\section*{The least tin supply from a hydroxide in flux residue}

Consider a film of wet, oxygen-poor flux residue in contact with solid tin(II) hydroxide on a solder joint. The tin dissolved in this film is the supply for transport towards a neighbouring conductor. From six solubility readings we infer the pH at which the supply is least, the size of that least supply, and the uncertainty of both.

\subsection*{Model and conventions}

The film is a model system with the following premises. The metal, written M, stays divalent, which is how the lack of oxygen enters. Solid $\mathrm{M(OH)_2}$ is present in excess and is in equilibrium with the film at one fixed temperature. A buffer sets the pH, and neither the buffer nor the flux anions bind the metal. The solution is ideal, and water has unit activity.

Concentrations are divided by $c^\circ = 1$ mol/L, which makes them pure numbers. The proton concentration in this sense is $H$, the pH is $P=-\log_{10}H$, and we abbreviate $\lambda=\ln 10$. The dissolved metal is taken to consist of two species, formed by
\begin{align}
\mathrm{M(OH)_2(s)}+2\,\mathrm{H^+} &\rightleftharpoons \mathrm{M^{2+}}+2\,\mathrm{H_2O},\\
\mathrm{M(OH)_2(s)}+\mathrm{H_2O} &\rightleftharpoons \mathrm{M(OH)_3^-}+\mathrm{H^+}.
\end{align}
Call the two equilibrium constants $A$ and $B$. By the law of mass action the cation concentration is $AH^2$ and the anion concentration is $B/H$, so the total solubility is
\begin{equation}
S(H)=AH^2+\frac{B}{H}. \label{eq:S}
\end{equation}
The constants $A$ and $B$ are the unknowns.

\subsection*{The minimum and the shape of the curve}

The derivative $dS/dH=2AH-B/H^2$ vanishes where $B/H=2AH^2$, that is, where the anion is twice as concentrated as the cation. The second derivative, $2(A+B/H^3)$, is positive for all $H>0$, so this point is the minimum. Marking it with a star,
\begin{equation}
H_*=\left(\frac{1}{2}\cdot\frac{B}{A}\right)^{1/3},\qquad
S_*=3AH_*^2=3\left(\frac{AB^2}{4}\right)^{1/3}. \label{eq:min}
\end{equation}
The minimum belongs to the total, since the cation concentration by itself keeps falling as the pH rises. Solving for the constants gives
\begin{equation}
A=\frac{S_*}{3H_*^2},\qquad B=\frac{2S_*H_*}{3}. \label{eq:AB}
\end{equation}
The pair $P_*=-\log_{10}H_*$ and $u=\ln S_*$ therefore holds the same information as $A$ and $B$, and we fit this pair directly. With $x=H/H_*=10^{P_*-P}$, Eq.~\eqref{eq:S} becomes
\begin{equation}
\ln S=u+g(x),\qquad g(x)=\ln\frac{x^2+2/x}{3}. \label{eq:shape}
\end{equation}
On a plot of $\ln S$ against pH the curve has a fixed shape: $u$ moves it vertically and $P_*$ moves it horizontally.

The logarithmic slope of the curve is
\begin{equation}
z=\frac{d\ln S}{d\ln H}=\frac{2AH^2-B/H}{AH^2+B/H}=\frac{2(x^3-1)}{x^3+2}. \label{eq:z}
\end{equation}
The middle form shows that $z$ is also the mean charge number of the dissolved metal. It tends to $2$ on the low-pH branch, passes through zero at the minimum, and tends to $-1$ on the high-pH branch. In terms of pH, $\partial\ln S/\partial P=-\lambda z$ and $\partial\ln S/\partial P_*=+\lambda z$.

\subsection*{The readings}

The values below are made for this exercise, with the concentrations rounded to two figures. They stand for six buffered residue extracts, each saturated with the solid, filtered and assayed for total tin. Everything inferred from them describes the model and is not a property of real tin(II) hydroxide.

\begin{center}
\begin{tabular}{ccc}
\hline
Sample $i$ & pH, $P_i$ & Dissolved tin, $c^\circ S_i$ (nmol/L)\\
\hline
1 & 4.10 & 2000\\
2 & 4.60 & 170\\
3 & 5.30 & 12\\
4 & 6.10 & 24\\
5 & 7.00 & 210\\
6 & 7.90 & 1500\\
\hline
\end{tabular}
\end{center}

Write $y_i=\ln S_i$. Each $y_i$ has a random error with standard deviation $\sigma_y=0.05$, rounding included, and each pH has a random error with standard deviation $\sigma_P=0.02$. Two calibration errors are shared by all samples: an offset $\Delta$ of the pH meter, with standard deviation 0.05, and an offset $\kappa$ of the $y_i$, with standard deviation 0.03. All these errors are taken to be independent and of zero mean, and they are propagated to first order.

\subsection*{Step 1: starting values from two samples}

Multiplying Eq.~\eqref{eq:S} by $H$ gives $SH=AH^3+B$, a straight line in $H^3$. The line through the two outer samples has
\begin{equation}
A_0=\frac{S_1H_1-S_6H_6}{H_1^3-H_6^3},\qquad B_0=S_6H_6-A_0H_6^3.
\end{equation}
The readings give $\log_{10}A_0=2.50$ and $\log_{10}B_0=-13.72$. By Eq.~\eqref{eq:min}, the first estimate of the minimum is 9.1 nmol/L at pH 5.51.

\subsection*{Step 2: a weighted fit to all six}

The residual of sample $i$ is
\begin{equation}
r_i=y_i-u-g\!\left(10^{P_*-P_i}\right). \label{eq:res}
\end{equation}
An assay error $\delta y_i$ and a pH error $\delta P_i$ change this residual by
\begin{equation}
\epsilon_i=\delta y_i+\lambda z_i\,\delta P_i ,
\end{equation}
whose random part has the variance
\begin{equation}
\sigma_i^2=\sigma_y^2+(\lambda z_i\sigma_P)^2. \label{eq:sig}
\end{equation}
A pH error thus counts twice as much far out on the low-pH branch as far out on the high-pH branch, and it drops out to first order at the minimum. We evaluate Eq.~\eqref{eq:sig} with the slopes from the starting values, adopt the results as the variances of the samples, and hold the weights $w_i=1/\sigma_i^2$ fixed.

The fit minimises $\chi^2=\sum_i w_ir_i^2$. Setting the derivatives with respect to $u$ and $P_*$ to zero gives
\begin{equation}
\sum_i w_ir_i=0,\qquad \sum_i w_iz_ir_i=0. \label{eq:normal}
\end{equation}
For any trial $P_*$ the first condition is solved by
\begin{equation}
u=\frac{1}{W}\sum_i w_i\left[y_i-g\!\left(10^{P_*-P_i}\right)\right],\qquad W=\sum_i w_i .
\end{equation}
With this $u$ inserted, and with $z_i$ evaluated at the trial $P_*$, the second condition is one equation in one unknown. Its root between pH 5 and pH 6 gives
\begin{equation}
P_*=5.495,\qquad c^\circ S_*=9.23\ \text{nmol/L}.
\end{equation}
At this pH the film holds 3.08 nmol/L of cation and 6.15 nmol/L of anion. Equation~\eqref{eq:AB} yields $\log_{10}A=2.48$ and $\log_{10}B=-13.71$. The slopes and residuals at the solution are listed with the adopted $\sigma_i$:

\begin{center}
\begin{tabular}{ccccc}
\hline
$i$ & $z_i$ & $\sigma_i$ & $r_i$ & $r_i/\sigma_i$\\
\hline
1 & $2.00$ & $0.105$ & $0.051$ & $0.49$\\
2 & $1.99$ & $0.104$ & $-0.116$ & $-1.11$\\
3 & $0.98$ & $0.069$ & $0.043$ & $0.63$\\
4 & $-0.98$ & $0.067$ & $-0.039$ & $-0.58$\\
5 & $-1.00$ & $0.068$ & $0.066$ & $0.97$\\
6 & $-1.00$ & $0.068$ & $-0.041$ & $-0.60$\\
\hline
\end{tabular}
\end{center}

For a linearised least-squares fit with correct variances, the expected minimum of $\chi^2$ is the number of readings less the number of parameters, here 4. The fit gives $\chi^2=3.5$, and no residual reaches two standard deviations.

The six readings follow a lopsided V when the dissolved tin is plotted on a logarithmic axis against pH; the curve is Eq.~\eqref{eq:S} with the fitted $\log_{10}A=2.48$ and $\log_{10}B=-13.71$. It falls by two decades per pH unit on the low-pH branch, where the cation dominates, and rises by one decade per pH unit on the high-pH branch, where the anion dominates. The marked minimum, 9.23 nmol/L at pH 5.495, lies between samples 3 and 4 and below every reading.

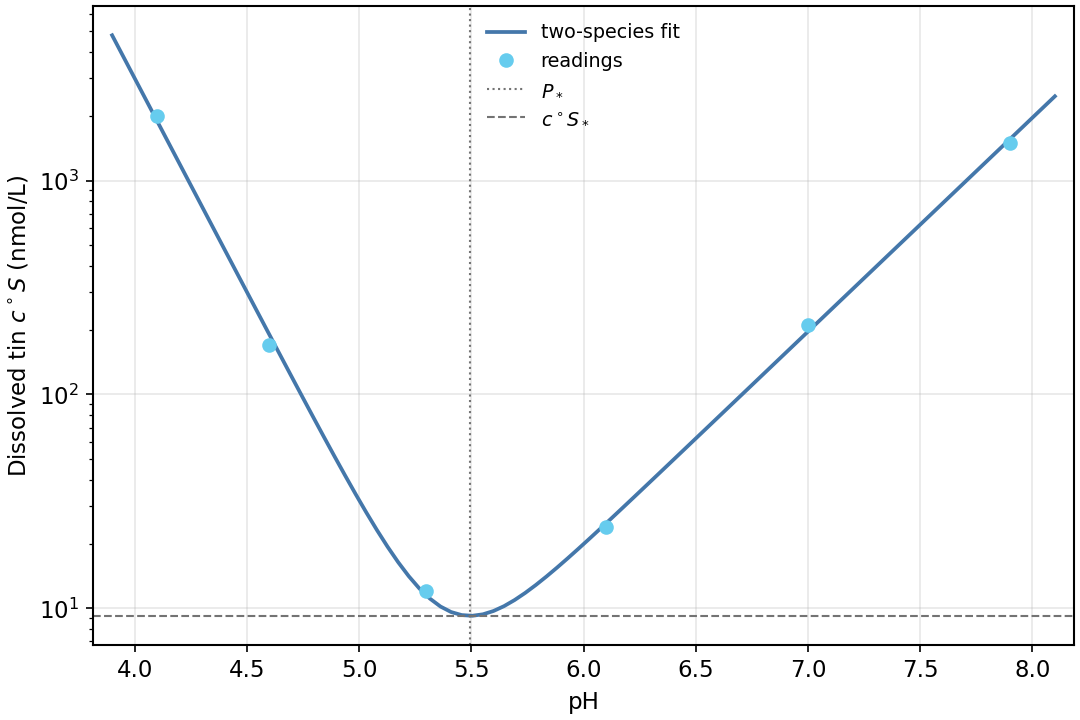

\subsection*{Step 3: how random errors carry through}

Start from error-free data, for which all residuals vanish, and add the errors $\epsilon_i$. The fitted parameters move by $\delta u$ and $\delta P_*$, and to first order the residuals become
\begin{equation}
r_i=\epsilon_i-\delta u-\lambda z_i\,\delta P_* .
\end{equation}
Equations~\eqref{eq:normal} now describe a weighted straight-line fit of $\epsilon_i$ against $z_i$, with intercept $\delta u$ and slope $\lambda\,\delta P_*$. Let a bar denote a weighted mean, as in $\bar z=\sum_i w_iz_i/W$, and define $Q=\sum_i w_i(z_i-\bar z)^2$. The solution is
\begin{equation}
\lambda\,\delta P_*=\frac{1}{Q}\sum_i w_i(z_i-\bar z)\,\epsilon_i,\qquad
\delta u=\bar\epsilon-\bar z\,\lambda\,\delta P_* . \label{eq:lin}
\end{equation}
The random $\epsilon_i$ are independent and have variances $1/w_i$. Hence $\bar\epsilon$ has variance $1/W$, and $\lambda\,\delta P_*$ has variance $1/Q$. Their covariance is proportional to $\sum_i w_i(z_i-\bar z)$, which is zero. For any number $\zeta$ it follows that
\begin{equation}
\operatorname{Var}(P_*)=\frac{1}{\lambda^2Q},\qquad
\operatorname{Var}(\delta u+\zeta\lambda\,\delta P_*)=\frac{1}{W}+\frac{(\zeta-\bar z)^2}{Q}. \label{eq:var}
\end{equation}
Equation~\eqref{eq:AB} gives $\delta\ln A=\delta u+2\lambda\,\delta P_*$ and $\delta\ln B=\delta u-\lambda\,\delta P_*$. The second formula therefore covers three quantities: $\zeta=0$ for $\ln S_*$, $\zeta=2$ for $\ln A$ and $\zeta=-1$ for $\ln B$. A standard deviation of a natural logarithm is divided by $\lambda$ to obtain that of the decimal logarithm.

Equation~\eqref{eq:var} also tells how to place the samples. Locating the minimum requires a spread of slopes: if all samples lie far out on one branch, $Q$ tends to zero and the variance of $P_*$ grows without bound. For a given total weight $W$, the depth of the minimum is best determined when $\bar z=0$. For samples far out on the two branches, that condition asks for twice as much weight on the high-pH branch as on the low-pH branch. The present samples, with slopes taken at the fitted parameters, have $W=1047$, $Q=1564$ and $\bar z=-0.077$.

\subsection*{Step 4: how calibration errors carry through}

Suppose that every pH reads too high by $\Delta$ and every $y_i$ too high by $\kappa$. Raising $P_*$ by $\Delta$ and $u$ by $\kappa$ restores every residual in Eq.~\eqref{eq:res}. The starting values shift in the same way, so the weights are unchanged. The fitted quantities therefore move by
\begin{equation}
\delta P_*=\Delta,\quad \delta\ln S_*=\kappa,\quad
\delta\ln A=\kappa+2\lambda\Delta,\quad \delta\ln B=\kappa-\lambda\Delta .
\end{equation}
Since $\chi^2$ stays the same, the quality of the fit cannot reveal either offset. The meter offset alters both equilibrium constants but cancels in the product $AB^2$, which fixes the least solubility.

Adding the independent contributions in quadrature gives the error budget, in which the last three columns are standard deviations:

\begin{center}
\begin{tabular}{lcccc}
\hline
Quantity & Estimate & Random & Calibration & Total\\
\hline
$P_*$ & $5.495$ & $0.011$ & $0.050$ & $0.051$\\
$\ln S_*$ & $-18.501$ & $0.031$ & $0.030$ & $0.043$\\
$\log_{10}A$ & $2.479$ & $0.026$ & $0.101$ & $0.104$\\
$\log_{10}B$ & $-13.706$ & $0.017$ & $0.052$ & $0.054$\\
\hline
\end{tabular}
\end{center}

The least solubility has a relative standard deviation of 4.3\,\%, smaller than that of either $A$ or $B$. For $P_*$ the calibration part exceeds the random part. Repeating the whole series $n$ times multiplies $W$ and $Q$ by $n$ and divides the random column by $\sqrt n$, but leaves the calibration column as it is.

\subsection*{Step 5: testing for a neutral species}

Extend the model by a dissolved neutral species $\mathrm{M(OH)_2}$. Its formation from the solid involves no protons, so it adds a constant $C$ to Eq.~\eqref{eq:S}. For given $A$ and $B$, the minimum stays at $H_*$ and rises to $S_*+C$. To first order in $\gamma=C/S_*$, the model value of $\ln S$ for sample $i$ gains the term $\gamma q_i$, where $q_i=e^{-g(x_i)}$ is evaluated at the two-species fit.

Part of this term can be imitated by changing $u$ and $P_*$. To separate that part, write
\begin{equation}
q_i=\bar q+\beta\,(z_i-\bar z)+t_i,\qquad
\beta=\frac{1}{Q}\sum_i w_i(z_i-\bar z)\,q_i .
\end{equation}
The remainder obeys $\sum_i w_it_i=\sum_i w_iz_it_i=0$. Least squares applied to the residuals of Step 2 then gives
\begin{equation}
\gamma=\frac{1}{T}\sum_i w_it_ir_i,\qquad
\operatorname{Var}(\gamma)=\frac{1}{T},\qquad T=\sum_i w_it_i^2 ,
\end{equation}
and this estimate is uncorrelated with the two-species estimates of $u$ and $P_*$. The readings yield $\gamma=0.05$ with a standard deviation of $0.10$. The estimate lies within one standard deviation of zero, so the data do not require the neutral species.

Allowing for it nevertheless widens the uncertainty of the minimum. The refit changes $u$ by $-\gamma(\bar q-\beta\bar z)$, so the logarithm of the least total solubility changes by $K\gamma$, where $K=1-\bar q+\beta\bar z$. Its random variance becomes
\begin{equation}
\operatorname{Var}\left[\ln(S_*+C)\right]=\frac{1}{W}+\frac{\bar z^2}{Q}+\frac{K^2}{T}.
\end{equation}
The least solubility is then 9.5 nmol/L with a random error of 8.3\,\%, against 3.1\,\% under the two-species premise.

\subsection*{The supply and its pH window}

Return to the two-species model, and let the metal diffuse from the saturated solid through a film of uniform cross-section and uniform pH to a perfect sink at distance $\ell$. Assume a steady state, no drift or flow, and one diffusion coefficient $D$ for both species. Fick's law then gives a linear concentration profile and the flux
\begin{equation}
J=\frac{Dc^\circ S}{\ell}.
\end{equation}
With the assumed values $D=1000\ \mu\mathrm{m^2/s}$ and $\ell=20\ \mu\mathrm{m}$, the least flux of the model is $0.46\ \mathrm{nmol/(s\,m^2)}$. For fixed $D$ and $\ell$ it has the relative error of $S_*$. The time needed to deliver a given amount of metal is proportional to $1/S$ and is therefore longest at $P_*$.

By Eq.~\eqref{eq:shape}, a film one pH unit below $P_*$ supplies 33.4 times the least flux, and a film one unit above supplies 6.67 times the least flux. The flux stays within a factor $m>1$ of its minimum between the two positive roots of $x^3-3mx+2=0$. Substituting $x=\sqrt m\,(2\cos\varphi)$ turns this cubic into $\cos3\varphi=-m^{-3/2}$, so the roots are
\begin{equation}
\frac{x_1}{\sqrt m}=2\cos\varphi_0,\qquad
\frac{x_2}{\sqrt m}=2\cos\left(\frac{2\pi}{3}-\varphi_0\right),\qquad
\varphi_0=\frac13\arccos\left(-m^{-3/2}\right).
\end{equation}
The edges of the window lie at $P=P_*-\log_{10}x_1$ and $P=P_*-\log_{10}x_2$. For $m=2$ the window extends 0.35 pH units below the minimum and 0.47 units above it, from pH 5.14 to pH 5.96. Its width is fixed by $m$ and carries no error from the readings, while both edges move together with $P_*$, with a standard deviation of 0.05 pH units.